# The fastest grit sequence for removing inherited damage

A wafer has been worked with an abrasive of size $a_0$ and is to be finished with an abrasive of smaller size $a_f$. Any number of intermediate sizes may be used between the two. The problem is to choose the number of stages, and the size used in each, so that the total process time is least.

## 1. Premises and notation

A *sequence* consists of $N\ge 1$ stages, numbered $i=1,\dots,N$. Stage $i$ uses the grit size $a_i$, and the last stage uses $a_N=a_f$. The operation with size $a_0$ precedes the sequence, and its duration is not counted. One face of the wafer is treated. Depths are measured along the normal, from the surface as it stands at the moment in question.

**P1. One size per abrasive.** Each abrasive is described by a single size $a>0$. The end sizes $a_0$ and $a_f<a_0$ are fixed, and the intermediate sizes may take any positive values.

**P2. Damage proportional to size.** A surface finished with size $a$ carries a damaged layer of uniform depth

$$d(a)=c\,a, \tag{1}$$

where the dimensionless constant $c>0$ is the same for all sizes. While an abrasive works, its own damaged layer advances with the surface and keeps this depth.

**P3. Removal rate proportional to size.** The surface recedes at the speed

$$v(a)=k\,a, \tag{2}$$

where $k>0$ has the dimension of inverse time. It is the same for all sizes, constant in time, and the same in damaged and undamaged material. Preston's law $v=KpV$, with pressure $p$ and sliding speed $V$, takes this form if the coefficient $K$ is proportional to $a$ and the product $pV$ is the same in all stages.

**P4. Full removal of inherited damage.** Stage $i$ removes the whole damaged layer left by the preceding operation, a thickness $c\,a_{i-1}$, and then stops.

**P5. Fixed changeover time.** Each stage is preceded by a changeover of duration $\tau\ge 0$, which covers cleaning and the exchange of abrasive. No material is removed during it, and $\tau$ does not depend on the sizes.

Under P5 a sequence of $N$ stages has $N$ changeovers. Leaving the first one uncounted would lower the time of every sequence by the same amount $\tau$ and would leave the best sequence unchanged.

The size ratio of stage $i$, the overall size ratio and its logarithm are written

$$r_i=\frac{a_{i-1}}{a_i},\qquad Q=\frac{a_0}{a_f}>1,\qquad L=\ln Q>0. \tag{3}$$

The results of Sections 2 to 6 hold under P1 to P5, with the same $c$, $k$ and $\tau$ over the whole range of sizes used.

## 2. The time taken by a sequence

By P4, stage $i$ has to remove the thickness $c\,a_{i-1}$. By P3 it does so at the constant speed $k\,a_i$. Its polishing time is the quotient of the two,

$$t_i=\frac{c\,a_{i-1}}{k\,a_i}=t_0\,r_i,\qquad t_0\equiv\frac{c}{k}. \tag{4}$$

The time $t_0$ is that in which an abrasive removes a thickness equal to its own damage depth. It is the same for all sizes because (1) and (2) contain the same power of $a$. The duration of a stage therefore depends on the two sizes through their ratio.

Adding the polishing times and the $N$ changeovers gives the total time

$$T=N\tau+t_0\sum_{i=1}^{N}r_i=t_0\sum_{i=1}^{N}(\theta+r_i),\qquad \theta\equiv\frac{\tau}{t_0}=\frac{\tau k}{c}. \tag{5}$$

The dimensionless number $\theta\ge0$ measures the changeover time in units of $t_0$.

The ratios are not independent. In their product every intermediate size cancels, so that $r_1r_2\cdots r_N=a_0/a_N=Q$, or

$$\sum_{i=1}^{N}\ln r_i=L. \tag{6}$$

Conversely, any $N$ positive ratios that satisfy (6) define a sequence with the required end sizes, through $a_i=a_{i-1}/r_i$. The task is thus to minimise (5) subject to (6). We do this first over the ratios at fixed $N$, and then over $N$.

## 3. The best sizes for a given number of stages

Define the function

$$\varphi(u)=e^{u}-1-u. \tag{7}$$

It has $\varphi(0)=0$, $\varphi'(0)=0$ and $\varphi''(u)=e^u>0$. It is therefore strictly convex with its minimum at the origin, and $\varphi(u)>0$ for every $u\ne0$.

For fixed $N$, let $r$ be the geometric mean of the ratios, and let $\delta_i$ be the logarithmic departure of each ratio from it:

$$r=Q^{1/N}=e^{L/N},\qquad r_i=r\,e^{\delta_i}.$$

The constraint (6) becomes $N\ln r+\sum_i\delta_i=L$, which is $\sum_i\delta_i=0$. Writing $e^{\delta_i}=1+\delta_i+\varphi(\delta_i)$ and summing over the stages, we find that the linear terms drop out:

$$\sum_{i=1}^{N}r_i=Nr+r\sum_{i=1}^{N}\varphi(\delta_i). \tag{8}$$

The last sum is positive unless every $\delta_i$ vanishes. Among all sequences of $N$ stages, the one with equal ratios is therefore the unique fastest. Its sizes form a geometric progression,

$$a_i=a_0\,r^{-i}=a_0\left(\frac{a_f}{a_0}\right)^{i/N}. \tag{9}$$

Each intermediate size is the geometric mean of its two neighbours, $a_i=\sqrt{a_{i-1}a_{i+1}}$. Since $r>1$, the sizes decrease from stage to stage, a property that was not imposed in P1. By (4), all stages have the same polishing time $t_0r$. The least time attainable with $N$ stages is

$$T_N=t_0\,N\left(\theta+e^{L/N}\right). \tag{10}$$

## 4. The ideal size ratio

In (10), an additional stage adds one term to the total but shortens every term, because it lowers the common ratio. To find the balance, extend (10) to a real variable $n>0$ by defining

$$F(n)=n\left(\theta+e^{L/n}\right),\qquad T_N=t_0F(N).$$

Since the derivative of $L/n$ is $-L/n^2$, the product rule gives

$$F'(n)=\theta+e^{L/n}\left(1-\frac{L}{n}\right). \tag{11}$$

A second differentiation gives

$$F''(n)=-\frac{L}{n^2}e^{L/n}\left(1-\frac{L}{n}\right)+\frac{L}{n^2}e^{L/n}=\frac{L^2}{n^3}\,e^{L/n}>0. \tag{12}$$

Hence $F$ is strictly convex and $F'$ is strictly increasing. As $n\to0$, $F'$ tends to $-\infty$, and as $n\to\infty$ it tends to $\theta+1>0$. Being continuous, $F'$ has one zero $n_*$, and this zero is the global minimum of $F$.

In terms of the ratio $r=e^{L/n}$, for which $L/n=\ln r$, equation (11) reads $F'=\theta-r(\ln r-1)$. The *ideal ratio* $r_*=e^{L/n_*}$ therefore obeys

$$\boxed{\,r_*\left(\ln r_*-1\right)=\theta=\frac{\tau k}{c}\,} \tag{13}$$

The overall ratio $Q$ has disappeared from this condition. The ideal ratio is fixed by $\tau k/c$, and the end sizes determine how many steps of that ratio are needed:

$$n_*=\frac{L}{\ln r_*}. \tag{14}$$

The left side of (13), $g(r)=r(\ln r-1)$, has the derivative $g'(r)=\ln r$, which is positive for $r>1$. It rises from $g(1)=-1$ through $g(e)=0$ and grows without bound. Two conclusions follow. Without changeover time,

$$r_*=e\qquad(\tau=0), \tag{15}$$

and for every $\tau>0$ the ideal ratio is larger than $e$.

Equation (13) can be solved with the Lambert function $W$, defined for $z\ge0$ as the non-negative solution of $We^{W}=z$. Put $w=\ln r_*-1$, so that $r_*=e^{1+w}$. Then (13) becomes $we^{w}=\theta/e$, whence $w=W(\theta/e)$ and

$$r_*=\exp\!\left[1+W\!\left(\frac{\theta}{e}\right)\right]=\frac{\theta}{W(\theta/e)}. \tag{16}$$

The second form follows from $r_*w=\theta$ and requires $\theta>0$.

To obtain the time at the minimum, rewrite (13) as $\theta+r_*=r_*\ln r_*$ and use (14):

$$T_*=t_0\,n_*(\theta+r_*)=t_0\,L\,r_*=\frac{c}{k}\,r_*\ln\frac{a_0}{a_f}. \tag{17}$$

This time grows as the logarithm of the overall size ratio. The time of a single stage with the finishing grit, $T_1=t_0(\theta+Q)$, grows linearly with that ratio. Without changeover, (17) reduces to $T_*=e\,(c/k)\ln(a_0/a_f)$.

## 5. Dependence on the changeover time

Differentiating (13) with respect to $\theta$ gives $\ln r_*\,(dr_*/d\theta)=1$. Thus

$$\frac{dr_*}{d\theta}=\frac{1}{\ln r_*}>0,\qquad \frac{d^2r_*}{d\theta^2}=-\frac{1}{r_*(\ln r_*)^3}<0. \tag{18}$$

The ideal ratio is an increasing, concave function of $\theta$, and by (14) the ideal number of stages decreases as $\theta$ grows. For $\tau>0$, a longer changeover, a larger rate constant and a smaller damage constant all raise $\theta$, so each of them favours fewer and larger steps.

At $\theta=0$ the two derivatives in (18) equal $1$ and $-1/e$. The Taylor expansion for short changeovers is therefore

$$r_*=e+\theta-\frac{\theta^2}{2e}+O(\theta^3). \tag{19}$$

The response of the least time follows from (17), (18) and $d\theta/d\tau=1/t_0$:

$$\frac{dT_*}{d\tau}=L\,\frac{dr_*}{d\theta}=\frac{L}{\ln r_*}=n_*. \tag{20}$$

To first order, shortening the changeover thus saves the same amount once for each stage, and the readjustment of the ratio contributes nothing further.

The share of $T_*$ spent on changeovers is

$$\frac{n_*\tau}{T_*}=\frac{\theta}{\theta+r_*}=1-\frac{1}{\ln r_*}, \tag{21}$$

where the last step uses (13) in both numerator and denominator. This share reaches one half at $\ln r_*=2$, that is, at $\theta=e^2$. For smaller $\theta$ the ideal sequence spends more time on polishing than on changeovers.

## 6. Sequences with a whole number of stages

### The excess time of an arbitrary sequence

The number $n_*$ need not be an integer, so we need the cost of departing from the ideal ratio. Take any sequence, with any $N$, and write its ratios as $r_i=r_*e^{u_i}$. With $\theta=r_*(\ln r_*-1)$ and $\ln r_i=\ln r_*+u_i$, each term of (5) becomes

$$\theta+r_i=r_*\left(\ln r_*-1+e^{u_i}\right)=r_*\left[\ln r_i+\varphi(u_i)\right].$$

Summing over the stages and using (6) and (17) gives

$$T=T_*+t_0\,r_*\sum_{i=1}^{N}\varphi\!\left(\ln\frac{r_i}{r_*}\right). \tag{22}$$

No term of the sum is negative, so $T_*$ is a lower bound on the time of every sequence allowed by the premises. The bound is attained if and only if all ratios equal $r_*$, which by (6) requires $n_*$ to be an integer. Since $\varphi(u)=u^2/2+O(u^3)$, the excess time is of second order in the logarithmic departures of the ratios from $r_*$.

For the geometric sequence of $N$ stages all terms of the sum are equal. Dividing (22) by $T_*=t_0Lr_*$ and using $N/L=1/\ln r$ gives the fractional excess

$$\frac{T_N}{T_*}-1=\frac{\varphi\big(\ln(r/r_*)\big)}{\ln r},\qquad r=Q^{1/N}. \tag{23}$$

### The best integer

The function $F$ decreases for $n<n_*$ and increases for $n>n_*$. If $n_*\le1$, a single stage is fastest. Otherwise the best $N$ is $n_*$ itself, when that is an integer, or one of the two integers on either side of it. The choice between neighbours follows from (10):

$$T_{N+1}-T_N=t_0\,(\theta-\theta_N),\qquad \theta_N\equiv N\,Q^{1/N}-(N+1)\,Q^{1/(N+1)}. \tag{24}$$

Going from $N$ to $N+1$ stages saves time when $\theta<\theta_N$.

The thresholds are ordered. The function $G(n)=ne^{L/n}$ differs from $F$ by a term linear in $n$, so it is strictly convex by (12). Since $\theta_N=G(N)-G(N+1)$, we have for $N\ge2$

$$\theta_{N-1}-\theta_N=G(N-1)-2G(N)+G(N+1)>0.$$

The differences in (24) therefore change sign at most once as $N$ increases, and $N$ stages are optimal when

$$\theta_N\le\theta\le\theta_{N-1}, \tag{25}$$

with the convention $\theta_0=\infty$. At an end of this interval two neighbouring stage numbers give the same time.

For $N=1$ the threshold is $\theta_1=Q-2\sqrt Q$. Completing the square turns $\theta<\theta_1$ into $(\sqrt Q-1)^2>1+\theta$. An intermediate grit thus saves time if and only if

$$Q>\left(1+\sqrt{1+\theta}\right)^2. \tag{26}$$

Without changeover this condition is $Q>4$.

### The thickness removed

By P4 the total thickness removed is the sum of the inherited damage depths. For the sequence (9) this is a geometric series, and with $a_0r^{-N}=a_f$ it sums to

$$H=c\,a_0\sum_{j=0}^{N-1}r^{-j}=c\,(a_0-a_f)\,\frac{r}{r-1}. \tag{27}$$

For $N=1$, where $r=Q$, this gives $H=c\,a_0$. The factor $r/(r-1)$ increases as $r$ decreases, so at fixed end sizes each added stage increases the thickness removed. The time saved by intermediate grits is paid for in material.

## 7. The role of full removal

The value $e$ in (15) depends on P4. To show this, replace P4 by the premise that, in a sequence of decreasing sizes, stage $i$ removes the thickness $c\,(a_{i-1}-\lambda a_i)$, with a fixed $\lambda$ between 0 and 1. The remainder of the inherited layer then has the depth $\lambda c\,a_i$. It lies within the layer produced by stage $i$, and we take it not to deepen that layer. The case $\lambda=0$ is P4.

The polishing time becomes $t_i=t_0(r_i-\lambda)$, so that (5) holds with $\theta$ replaced by $\theta-\lambda$. The argument of Section 3 does not involve $\theta$, and the best sequence at fixed $N$ is still geometric. The argument of Section 4 gives a minimum provided that the limit of $F'$ at large $n$, now $\theta-\lambda+1$, is positive. The ideal ratio $r_\lambda$ then obeys

$$r_\lambda\left(\ln r_\lambda-1\right)=\theta-\lambda, \tag{28}$$

and it is smaller than $e$ when $\theta<\lambda$.

The remaining case is $\lambda=1$ with $\theta=0$. Here $F(n)=n(e^{L/n}-1)$, whose derivative $-e^{L/n}\varphi(-L/n)$ is negative for all $n$. The time then falls with every added stage towards the limit $t_0L$, and no finite sequence is fastest. The illustration that follows uses full removal, $\lambda=0$.

## 8. Illustration: diamond grits on a 4H-SiC wafer

Consider a model of a 4H-SiC wafer that has been lapped with diamond of size $a_0$ = 30 µm and is to be finished with diamond of size $a_f$ = 0.25 µm. We assume that P1 to P5 hold, with the assumed parameters $c$ = 0.5, $k$ = 0.05 min⁻¹ and $\tau$ = 20 min. The results below belong to this model and are not measured properties of silicon carbide or diamond.

The inherited damage is 15 µm deep, and the finishing grit leaves a layer 0.125 µm deep. The overall ratio is $Q$ = 120, so that $L$ = 4.787. The time scale is $t_0=c/k$ = 10 min, which gives $\theta$ = 2.

Equations (16), (14) and (17) give the ideal ratio $r_*$ = 4.32, the ideal number of stages $n_*$ = 3.27 and the lower bound $T_*$ = 206.8 min. The best whole number of stages is therefore 3 or 4. Equation (10) gives the following times.

| Stages $N$ | Ratio $Q^{1/N}$ | Polishing time (min) | Total time $T_N$ (min) |
|---|---|---|---|
| 1 | 120 | 1200.0 | 1220.0 |
| 2 | 11.0 | 219.1 | 259.1 |
| 3 | 4.93 | 148.0 | 208.0 |
| 4 | 3.31 | 132.4 | 212.4 |
| 5 | 2.61 | 130.3 | 230.3 |
| 6 | 2.22 | 133.3 | 253.3 |

Three stages are fastest. Their total time exceeds the lower bound by 0.58 %, in agreement with (23), and is shorter than that of a single stage by a factor of 5.87. The thresholds (24) are $\theta_3$ = 1.56 and $\theta_2$ = 7.11. By (25), three stages remain the best choice for any changeover time from 15.6 min to 71.1 min.

The sizes follow from (9), and the rates, thicknesses and times from (1), (2) and (4).

| Stage | Grit size (µm) | Removal rate (nm/min) | Thickness removed (µm) | Polishing time (min) |
|---|---|---|---|---|
| 1 | 6.08 | 304 | 15 | 49.3 |
| 2 | 1.23 | 61.7 | 3.04 | 49.3 |
| 3 | 0.250 | 12.5 | 0.617 | 49.3 |

The total thickness removed is $H$ = 18.7 µm by (27), against 15 µm for a single stage. If the two intermediate sizes are rounded to 6 µm and 1 µm, the ratios become 5, 6 and 4. The total time is then 210.0 min, which is 2.0 min more than the optimum.

With no changeover time the ideal ratio would be $e$, and (14) would give $n_*=L$, between 4 and 5. The column of polishing times shows that five stages would then be fastest, at 130.3 min. With the assumed changeovers included, these five stages take 230.3 min, which is 10.7 % longer than the 208.0 min of the three-stage sequence.

Compared with the case $\tau=0$, changeovers of 20 min raise the least time and move it to fewer stages, from $n=L$ = 4.79 to $n_*$ = 3.27. The figure shows the total time $t_0F(n)$ for both cases at $Q$ = 120 and $t_0$ = 10 min, with points at whole numbers of stages. Both curves rise steeply when the stages are too few and only slowly when they are too many, and on the upper curve the three-stage point lies just above the bound $T_*$ = 206.8 min.

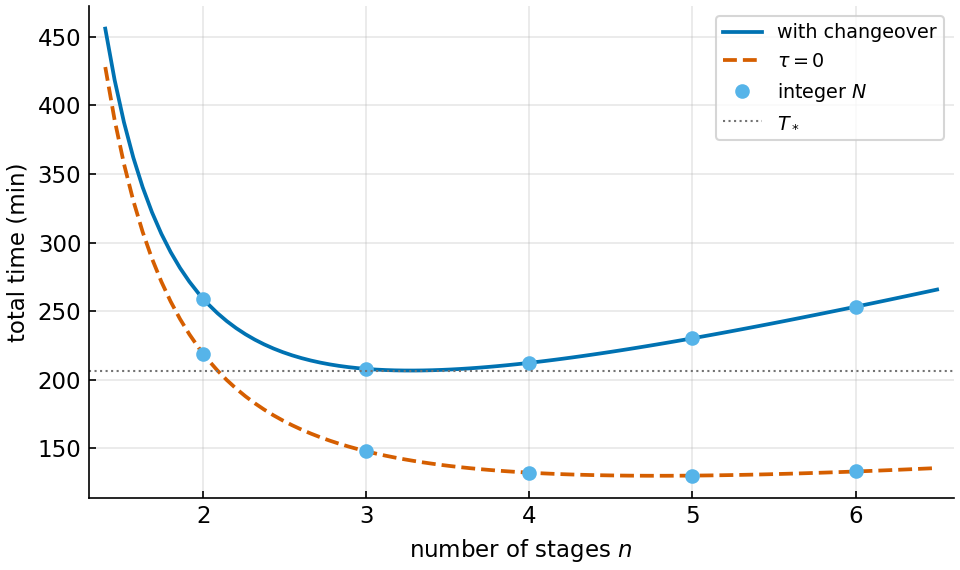

